\section*{Shot-noise limit on reading a ferroelectric tunnel junction}

I treat a ferroelectric tunnel junction as a two-terminal element whose barrier has two polarisation states. At a fixed read voltage $V>0$ the on state carries a mean current $I_1\equiv I_{\mathrm{on}}$ and the off state a mean current $I_0\equiv I_{\mathrm{off}}$, with $I_1>I_0>0$. A read collects charge for a time $t$ and decides from that charge which state is stored. I write $e>0$ for the elementary charge, $\rho=I_1/I_0$ for the on/off ratio and $i=0,1$ for the state. I start from three premises.

\begin{itemize}
\item[(A)] The polarisation stays fixed during the read, and the mean current is constant over the time $t$.
\item[(B)] Electrons cross the barrier one at a time, in one direction and independently. The probability of a crossing in an interval $dt$ is $\gamma\,dt$ with $\gamma=I/e$, whatever happened earlier.
\item[(C)] The reader registers the number $n$ of electrons that have crossed and adds no noise of its own.
\end{itemize}

Problems 1 to 4 rest on all three. In Problem 5 I allow crossings in both directions, and in Problem 6 I also give the reader a noise.

\subsection*{Problem 1. The count in one state}

Find the probability $p_n(t)$ that $n$ electrons cross in a time $t$ when the mean current is $I$. Find the mean and variance of $n$, and the standard deviation of the current inferred from one count.

\paragraph{Solution.} The count is $n$ at time $t+dt$ if it was $n$ at time $t$ and nothing crossed, or if it was $n-1$ and one electron crossed. By premise (B) these two routes give
\begin{equation}
\frac{dp_n}{dt}=\gamma\,(p_{n-1}-p_n),\qquad p_{-1}=0,\qquad p_n(0)=\delta_{n0}.
\end{equation}
I multiply by $z^n$ and sum over $n$. The generating function $g(z,t)=\sum_n p_n z^n$ then obeys $\partial g/\partial t=\gamma(z-1)g$ with $g(z,0)=1$. Since $\gamma$ is constant by premise (A),
\begin{equation}
g(z,t)=\exp[N(z-1)],\qquad N=\gamma t=\frac{It}{e}.
\end{equation}
The coefficient of $z^n$ is the Poisson distribution,
\begin{equation}\label{eq:poisson}
p_n=\frac{N^n}{n!}\exp(-N).
\end{equation}
The first two derivatives of $g$ with respect to $z$ at $z=1$ give $\langle n\rangle=N$ and $\langle n(n-1)\rangle=N^2$. Hence
\begin{equation}\label{eq:var}
\langle n^2\rangle-\langle n\rangle^2=N^2+N-N^2=N.
\end{equation}
From one count I infer the current $en/t$. Its mean is $I$ and its standard deviation is
\begin{equation}
\sigma_I=\frac{e\sqrt{N}}{t}=\sqrt{\frac{eI}{t}}.
\end{equation}
This spread is the shot noise of the read. It grows with the current, so the on state has the wider distribution, and I must carry two different widths into the choice of a threshold.

\subsection*{Problem 2. The threshold and the shortest read}

The reader reports ``on'' when $n>\theta$ and ``off'' otherwise. Require the threshold $\theta$ to lie at least $k$ standard deviations above the off mean and at least $k$ standard deviations below the on mean, where $k>0$ and each side is measured with the standard deviation of its own state. Find the shortest time for which such a threshold exists, and find that threshold. Compare with a threshold fixed halfway between the means.

\paragraph{Solution.} The mean counts are $N_i=I_it/e$, and by Eq.~\eqref{eq:var} the standard deviations are $\sqrt{N_i}$. The two requirements read
\begin{equation}\label{eq:window}
N_0+k\sqrt{N_0}\;\le\;\theta\;\le\;N_1-k\sqrt{N_1}.
\end{equation}
A threshold exists when the lower end of this interval does not exceed the upper end, which is the condition
\begin{equation}\label{eq:gap}
N_1-N_0\ge k\left(\sqrt{N_1}+\sqrt{N_0}\right).
\end{equation}
I factor the left side as $(\sqrt{N_1}-\sqrt{N_0})(\sqrt{N_1}+\sqrt{N_0})$ and divide by the positive sum of the roots. This leaves
\begin{equation}\label{eq:roots}
\sqrt{N_1}-\sqrt{N_0}\ge k.
\end{equation}
Both counts are proportional to $t$, so I can collect the properties of the junction in one time $\tau$:
\begin{equation}\label{eq:tau}
\left(\sqrt{N_1}-\sqrt{N_0}\right)^2=\frac{t}{\tau},\qquad
\tau=\frac{e}{\left(\sqrt{I_1}-\sqrt{I_0}\right)^2}.
\end{equation}
Squaring Eq.~\eqref{eq:roots} gives the shot-noise limit under premises (A) to (C):
\begin{equation}\label{eq:tmin}
t\ge t_{\min}=k^2\tau=\frac{e\,k^2}{\left(\sqrt{I_{\mathrm{on}}}-\sqrt{I_{\mathrm{off}}}\right)^2}.
\end{equation}

At $t=t_{\min}$ the interval in Eq.~\eqref{eq:window} is a single point. I find it by putting $k=\sqrt{N_1}-\sqrt{N_0}$ into the lower end:
\begin{equation}\label{eq:geo}
\theta_*=N_0+\left(\sqrt{N_1}-\sqrt{N_0}\right)\sqrt{N_0}=\sqrt{N_0N_1}.
\end{equation}
Expressed as a current, the threshold is $e\theta_*/t_{\min}=\sqrt{I_0I_1}$, the geometric mean of the two currents. It does not depend on $k$.

A threshold halfway between the means is a distance $(N_1-N_0)/2$ from each. The on state is the wider one and sets the requirement, $(N_1-N_0)/2\ge k\sqrt{N_1}$. Solving for the time, I get
\begin{equation}\label{eq:mid}
t_{\mathrm{mid}}=\frac{4ek^2I_1}{(I_1-I_0)^2},\qquad
\frac{t_{\mathrm{mid}}}{t_{\min}}=\frac{4}{\left(1+\rho^{-1/2}\right)^2}.
\end{equation}
The ratio rises from 1 to 4 as $\rho$ goes from 1 to infinity, so the halfway threshold costs time at every on/off ratio above 1.

\subsection*{Problem 3. Area, charge and energy}

Let the currents be $I_i=J_iA$, where $A$ is the junction area and the current densities $J_i$ at the read voltage do not depend on $A$. Find how the shortest read time, the charge transferred and the energy drawn from the source depend on $A$. Find how much time can be saved by lowering the off current.

\paragraph{Solution.} Each root in Eq.~\eqref{eq:tmin} carries a factor $\sqrt{A}$, so
\begin{equation}\label{eq:area}
t_{\min}=\frac{1}{A}\,\frac{e\,k^2}{\left(\sqrt{J_1}-\sqrt{J_0}\right)^2}.
\end{equation}
At fixed current densities the read lengthens as $1/A$. Halving the side of a square junction therefore multiplies the shortest read time by 4. If a time $t_b$ is allowed for the read, the same equation sets a smallest area,
\begin{equation}\label{eq:amin}
A_{\min}=\frac{e\,k^2}{t_b\left(\sqrt{J_1}-\sqrt{J_0}\right)^2}.
\end{equation}

To see where the factor $1/A$ comes from, I evaluate the mean counts at $t=t_{\min}$:
\begin{equation}\label{eq:counts}
N_1^*=\frac{k^2}{\left(1-\rho^{-1/2}\right)^2},\qquad
N_0^*=\frac{k^2}{\left(\rho^{1/2}-1\right)^2}.
\end{equation}
They are fixed by $k$ and $\rho$, and $\rho=J_1/J_0$ contains no area. The read needs the same number of electrons from a small junction as from a large one, while the rate at which they arrive is proportional to $A$. Each electron takes an energy $eV$ from the source, so the mean energy drawn through the junction in state $i$ is
\begin{equation}\label{eq:energy}
W_i=VI_it_{\min}=eVN_i^*,
\end{equation}
which is independent of the area as well.

For the role of the off current I take $I_1$ out of the bracket in Eq.~\eqref{eq:tmin}:
\begin{equation}\label{eq:floor}
t_{\min}=\frac{ek^2}{I_1}\,\frac{1}{\left(1-\rho^{-1/2}\right)^2}>\frac{ek^2}{I_1}.
\end{equation}
As $I_0\to0$ at fixed $I_1$, the time falls to $ek^2/I_1$, in which the on state delivers $k^2$ electrons on average. No increase of the on/off ratio at fixed on current takes the read below this floor. The logarithmic derivatives of Eq.~\eqref{eq:tmin} are
\begin{equation}\label{eq:sens}
\frac{\partial\ln t_{\min}}{\partial\ln I_1}=-\frac{\sqrt{\rho}}{\sqrt{\rho}-1},\qquad
\frac{\partial\ln t_{\min}}{\partial\ln I_0}=\frac{1}{\sqrt{\rho}-1}.
\end{equation}
A small fractional rise of the on current thus saves $\sqrt{\rho}$ times as much time as the same fractional fall of the off current. The two derivatives add to $-1$, which is the area law again, because a change of area multiplies both currents by the same factor.

\subsection*{Problem 4. The probability of a wrong read}

Take the two states to be stored with equal probability. Find the decision rule with the smallest error probability, allowing the reader to record the time of every crossing as well as the count. Bound that probability from above and below in terms of $t/\tau$, and decide whether a better rule can remove the $1/A$ law.

\paragraph{Solution.} I write $p_n^{(i)}$ for Eq.~\eqref{eq:poisson} with $N=N_i$. For a threshold $\theta$, the probabilities of misreading the off state and the on state are
\begin{equation}\label{eq:tails}
P_0=\sum_{n>\theta}p_n^{(0)},\qquad P_1=\sum_{n\le\theta}p_n^{(1)},
\end{equation}
and the mean error probability is $P=(P_0+P_1)/2$.

Now I admit the crossing times $0<t_1<\dots<t_n<t$. By Eq.~\eqref{eq:poisson} with $n=0$, a gap of length $u$ stays empty with probability $\exp(-\gamma_iu)$, where $\gamma_i=I_i/e$. Each crossing contributes a factor $\gamma_i$ to the probability density, and the gaps add up to $t$. The density of the whole record is therefore $\gamma_i^n\exp(-\gamma_it)$, and the ratio of the on density to the off density is
\begin{equation}
\Lambda=\rho^{\,n}\exp[-(N_1-N_0)].
\end{equation}
The crossing times have dropped out, so they add no information about the state to what the count holds.

Each possible record contributes to $P$ half its probability in the state that the rule does not name. I make $P$ smallest by naming the state in which the record is more probable, that is, by reporting ``on'' when $\Lambda>1$. This is a threshold rule with
\begin{equation}\label{eq:logmean}
\theta_L=\frac{N_1-N_0}{\ln\rho}.
\end{equation}
With $y=\tfrac12\ln\rho$ I have $\theta_L/\sqrt{N_0N_1}=\sinh y/y>1$. The threshold of least error therefore lies above the threshold of equal margins in Eq.~\eqref{eq:geo}. The error probability it leaves is
\begin{equation}\label{eq:pmin}
P_{\min}=\frac12\sum_{n=0}^{\infty}\min\left(p_n^{(0)},p_n^{(1)}\right).
\end{equation}

To bound this sum I use the overlap $B$ of the two distributions, which is an exponential series:
\begin{equation}
B=\sum_{n=0}^{\infty}\sqrt{p_n^{(0)}p_n^{(1)}}
=\exp\left(-\frac{N_0+N_1}{2}+\sqrt{N_0N_1}\right)
=\exp\left(-\frac{t}{2\tau}\right).
\end{equation}
The last step uses Eq.~\eqref{eq:tau}. The smaller of two positive numbers does not exceed their geometric mean, so $P_{\min}\le B/2$. For the lower bound I write each product $p_n^{(0)}p_n^{(1)}$ as the smaller factor times the larger. The smaller factors sum to $2P_{\min}$, and the larger ones sum to $2-2P_{\min}$ because both distributions are normalised. The Cauchy--Schwarz inequality then gives $B^2\le2P_{\min}(2-2P_{\min})\le4P_{\min}$. Together,
\begin{equation}\label{eq:bounds}
\frac14\exp\left(-\frac{t}{\tau}\right)\le P_{\min}\le\frac12\exp\left(-\frac{t}{2\tau}\right).
\end{equation}
At $t=t_{\min}$ the ratio $t/\tau$ equals $k^2$, so a margin of $k$ standard deviations guarantees that the best rule errs with probability at most $\tfrac12\exp(-k^2/2)$.

Conversely, let me demand an error probability of at most $\varepsilon<1/4$. The lower bound shows that every rule needs $t\ge\tau\ln[1/(4\varepsilon)]$, and the upper bound shows that $t=2\tau\ln[1/(2\varepsilon)]$ is enough for the best rule. Both times are proportional to $\tau$, which scales as $1/A$ at fixed current densities. Under premises (A) and (B), no choice of decision rule removes the area law.

\subsection*{Problem 5. Crossings in both directions}

Replace premise (B) by two independent Poisson streams, forward and backward, and let the reader register the net count. Take the tunnelling to be elastic, between electrodes that are each in equilibrium at temperature $T$ and whose Fermi levels differ by $E_L-E_R=eV$. Find the shortest read time in terms of the net currents.

\paragraph{Solution.} I take the rates in state $i$ to be
\begin{equation}
\gamma_i^{+}=\int w_i\,f_L(1-f_R)\,dE,\qquad
\gamma_i^{-}=\int w_i\,f_R(1-f_L)\,dE.
\end{equation}
Here $f_L$ and $f_R$ are the Fermi functions of the electrodes at energy $E$. The weight $w_i(E)\ge0$ describes the barrier at the read voltage and is the same for both directions. A Fermi function obeys $f_L/(1-f_L)=\exp[(E_L-E)/k_BT]$, with $k_B$ the Boltzmann constant, and likewise for $f_R$. Dividing one relation by the other, I get
\begin{equation}
\frac{f_L(1-f_R)}{f_R(1-f_L)}=\exp\left(\frac{eV}{k_BT}\right).
\end{equation}
This ratio is the same at every energy, so it is also the ratio $\gamma_i^+/\gamma_i^-$, whatever the form of $w_i$.

The net count is the difference of two independent Poisson counts, so their means subtract and their variances add. Its mean is $N_i=(\gamma_i^+-\gamma_i^-)t=I_it/e$, where $I_i$ is now the net current. Its variance is
\begin{equation}\label{eq:fano}
(\gamma_i^++\gamma_i^-)\,t=FN_i,\qquad F=\coth\left(\frac{eV}{2k_BT}\right)>1.
\end{equation}
The factor $F$ is common to the two states. Both standard deviations grow by $\sqrt{F}$, which has the same effect in Eq.~\eqref{eq:gap} as replacing $k$ by $k\sqrt{F}$. The shortest read time becomes
\begin{equation}\label{eq:tF}
t_F=F\,t_{\min}.
\end{equation}
It exceeds $t_{\min}$ by the fraction $F-1=2/[\exp(eV/k_BT)-1]$, and it returns to Eq.~\eqref{eq:tmin} as $eV/k_BT\to\infty$. Since $F$ contains no area, $t_F$ also scales as $1/A$ at fixed voltage, temperature and current densities.

\subsection*{Problem 6. A reader with its own noise}

Keep the two streams of Problem 5 and replace premise (C). The reader now adds to the net count a random error of zero mean and standard deviation $s$, measured in electrons, which is independent of the count, the read time and the area. Find the shortest read time for a margin of $k$ standard deviations on each side.

\paragraph{Solution.} Independent variances add, so the reading in state $i$ has variance $\sigma_i^2=FN_i+s^2$. With $D=N_1-N_0$, the argument that led to Eq.~\eqref{eq:gap} gives the condition $D\ge k(\sigma_1+\sigma_0)$. After division by $t$ the left side is constant, while the right side falls steadily from infinity to zero as $t$ grows. Equality therefore holds at a single time $t_s$, and the condition is met at all later times.

At $t_s$ I know the sum $\sigma_1+\sigma_0=D/k$ and the difference of squares $\sigma_1^2-\sigma_0^2=FD$. Their quotient is $\sigma_1-\sigma_0=Fk$, so
\begin{equation}\label{eq:sigmas}
\sigma_1=\frac12\left(\frac{D}{k}+Fk\right),\qquad
\sigma_0=\frac12\left(\frac{D}{k}-Fk\right).
\end{equation}
I define $c=(I_1+I_0)/(I_1-I_0)>1$, so that $N_1+N_0=cD$ and $\sigma_1^2+\sigma_0^2=FcD+2s^2$. Inserting Eq.~\eqref{eq:sigmas} gives a quadratic equation for $D$:
\begin{equation}
D^2-2Fck^2D+F^2k^4-4k^2s^2=0.
\end{equation}
At $D=Fk^2$ its left side equals $2F^2k^4(1-c)-4k^2s^2$, which is negative, so this value lies between the two roots. A positive $\sigma_0$ requires $D>Fk^2$, and I must take the larger root,
\begin{equation}
D=k^2\left[Fc+\sqrt{F^2(c^2-1)+4s^2/k^2}\right].
\end{equation}
With $t_s=eD/(I_1-I_0)$ and $c^2-1=4I_1I_0/(I_1-I_0)^2$ this becomes
\begin{equation}\label{eq:ts}
t_s=\frac{ek^2}{(I_1-I_0)^2}\left[F(I_1+I_0)+2\sqrt{F^2I_1I_0+\frac{s^2}{k^2}(I_1-I_0)^2}\right].
\end{equation}

For $s=0$ the square bracket is $F(\sqrt{I_1}+\sqrt{I_0})^2$, and I recover Eq.~\eqref{eq:tF}. The bracket increases with $s$, so $t_s\ge t_F>t_{\min}$, and Eq.~\eqref{eq:tmin} remains a lower limit when both additions are present. Multiplying both currents by a common factor divides $t_s$ by that factor. At fixed $F$, $s$ and current densities the read time therefore still scales as $1/A$.

\subsection*{Problem 7. A Hf$_{0.5}$Zr$_{0.5}$O$_2$ junction}

A Hf$_{0.5}$Zr$_{0.5}$O$_2$ junction carries $I_{\mathrm{on}}=10$~pA and $I_{\mathrm{off}}=1$~pA, and it is to be read with $k=6$. Model it by the premises above, with an assumed read voltage of $0.2$~V and an assumed square shape of side $100$~nm.

\begin{itemize}
\item[(a)] Under premises (A) to (C), find the shortest read time, the threshold, the mean counts and the energy.
\item[(b)] Find the error probabilities at that read time.
\item[(c)] Include backward crossings at $T=300$~K, and then an assumed reader noise of $s=10$ electrons.
\item[(d)] Scale the junction at fixed current densities, and find the smallest one that can be read in $t_b=100$~ns.
\end{itemize}

\paragraph{Solution.} The material enters through the two given currents, and the numbers I derive belong to this model junction.

(a) The on/off ratio is $\rho=10$, and $(\sqrt{I_1}-\sqrt{I_0})^2=4.68$~pA. Equation~\eqref{eq:tau} gives $\tau=34.3$~ns, and Eq.~\eqref{eq:tmin} gives
\begin{equation}
t_{\min}=k^2\tau=1.23\ \mu\mathrm{s}.
\end{equation}
The threshold current is $\sqrt{I_0I_1}=3.16$~pA. By Eq.~\eqref{eq:counts} the on state delivers $N_1^*=77.0$ electrons on average, with standard deviation $8.77$. The off state delivers $N_0^*=7.70$, with standard deviation $2.77$. Going $k$ standard deviations down from the first mean or up from the second brings me to the same count, $\theta_*=24.3$. By Eq.~\eqref{eq:energy}, a read of the on state draws $W_1=2.47 \times 10^{-18}$~J at the assumed voltage.

A threshold halfway between the currents would need $t_{\mathrm{mid}}=2.85\ \mu\mathrm{s}$ by Eq.~\eqref{eq:mid}, which is $2.31$ times as long. Suppressing the off current altogether would bring the time down to the floor of Eq.~\eqref{eq:floor}, $0.577\ \mu\mathrm{s}$, a gain of a factor $2.14$. The logarithmic derivatives in Eq.~\eqref{eq:sens} are $-1.46$ for the on current and $0.462$ for the off current.

How much read time can a larger on/off ratio save? I plot $t_{\min}$ and $t_{\mathrm{mid}}$ against $\rho$ at fixed $I_{\mathrm{on}}=10$~pA and $k=6$, with this junction marked at $\rho=10$. Both times fall steeply at small ratios and then level off, $t_{\min}$ towards the floor $ek^2/I_1=0.577\ \mu\mathrm{s}$ and $t_{\mathrm{mid}}$ towards 4 times that value.

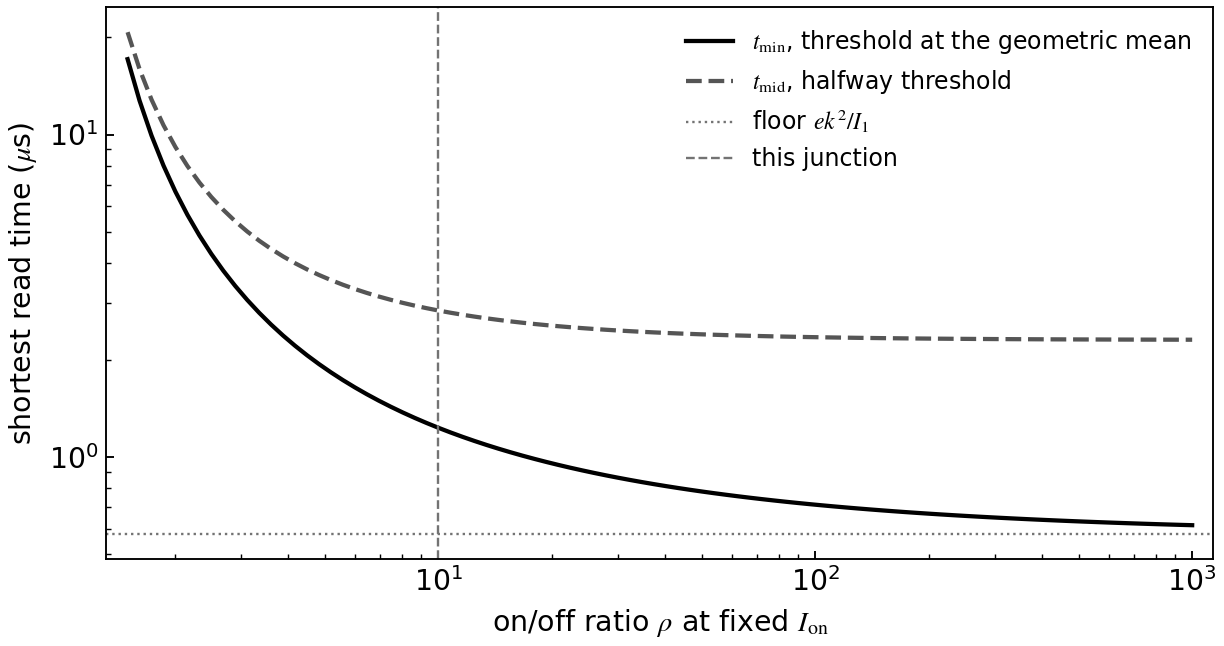

(b) With the threshold $\theta_*$ the reader reports ``on'' for counts of $25$ or more. The sums in Eq.~\eqref{eq:tails} give
\begin{equation}
P_0=6.0 \times 10^{-7},\qquad P_1=1.6 \times 10^{-12},\qquad P=3.0 \times 10^{-7}.
\end{equation}
A normally distributed variable exceeds its mean by more than $k$ standard deviations with probability $\tfrac12\operatorname{erfc}(k/\sqrt2)=9.9 \times 10^{-10}$. Here $P_0$ is larger than that figure and $P_1$ is smaller, so equal margins do not give these two Poisson distributions equal error probabilities.

The threshold of least error, Eq.~\eqref{eq:logmean}, is $\theta_L=30.1$, and with it the reader reports ``on'' for counts of $31$ or more. At the same read time I now get
\begin{equation}
P_0=2.2 \times 10^{-10},\qquad P_1=8.7 \times 10^{-10},\qquad P_{\min}=5.4 \times 10^{-10}.
\end{equation}
This value lies between the bounds $5.8 \times 10^{-17}$ and $7.6 \times 10^{-9}$ of Eq.~\eqref{eq:bounds}. Moving the threshold from $\theta_*$ to $\theta_L$ lowers the mean error probability by a factor of $550$ without lengthening the read.

(c) At the assumed voltage $eV/k_BT=7.74$, and Eq.~\eqref{eq:fano} gives $F-1=8.7 \times 10^{-4}$. By Eq.~\eqref{eq:tF} this is the fraction by which backward crossings lengthen the read. With the assumed reader noise included, Eq.~\eqref{eq:ts} gives
\begin{equation}
t_s=2.97\ \mu\mathrm{s}=2.41\;t_{\min}.
\end{equation}
In this model the reader noise more than doubles the read time.

(d) The assumed area corresponds to $J_1=0.100\ \mathrm{A/cm^2}$ and $J_0=0.0100\ \mathrm{A/cm^2}$. I hold these densities, $k$, $F$ and $s$ fixed and evaluate Eqs.~\eqref{eq:area} and \eqref{eq:ts} for four sizes.

\begin{center}
\begin{tabular}{ccccc}
\hline
side (nm) & $I_{\mathrm{on}}$ (pA) & $I_{\mathrm{off}}$ (pA) & $t_{\min}$ ($\mu$s) & $t_s$ ($\mu$s)\\
\hline
$200$ & $40$ & $4$ & $0.308$ & $0.742$\\
$100$ & $10$ & $1$ & $1.23$ & $2.97$\\
$50$ & $2.50$ & $0.250$ & $4.93$ & $11.9$\\
$25$ & $0.625$ & $0.0625$ & $19.7$ & $47.5$\\
\hline
\end{tabular}
\end{center}

Each halving of the side multiplies both times by 4. The mean counts at $t_{\min}$ are the same in every row, so the energy of part (a) and the error probabilities of part (b) hold for all four sizes.

For a read in $100$~ns, Eq.~\eqref{eq:amin} requires $12.3$ times the assumed area. That is a square of side $351$~nm carrying $123$~pA in the on state. With backward crossings and the assumed reader noise, the side must grow to $545$~nm. The junction with $10$~pA on and $1$~pA off cannot reach a margin of $6$ standard deviations on each side in that time even with a noiseless reader, because its shot noise requires at least $1.23\ \mu\mathrm{s}$.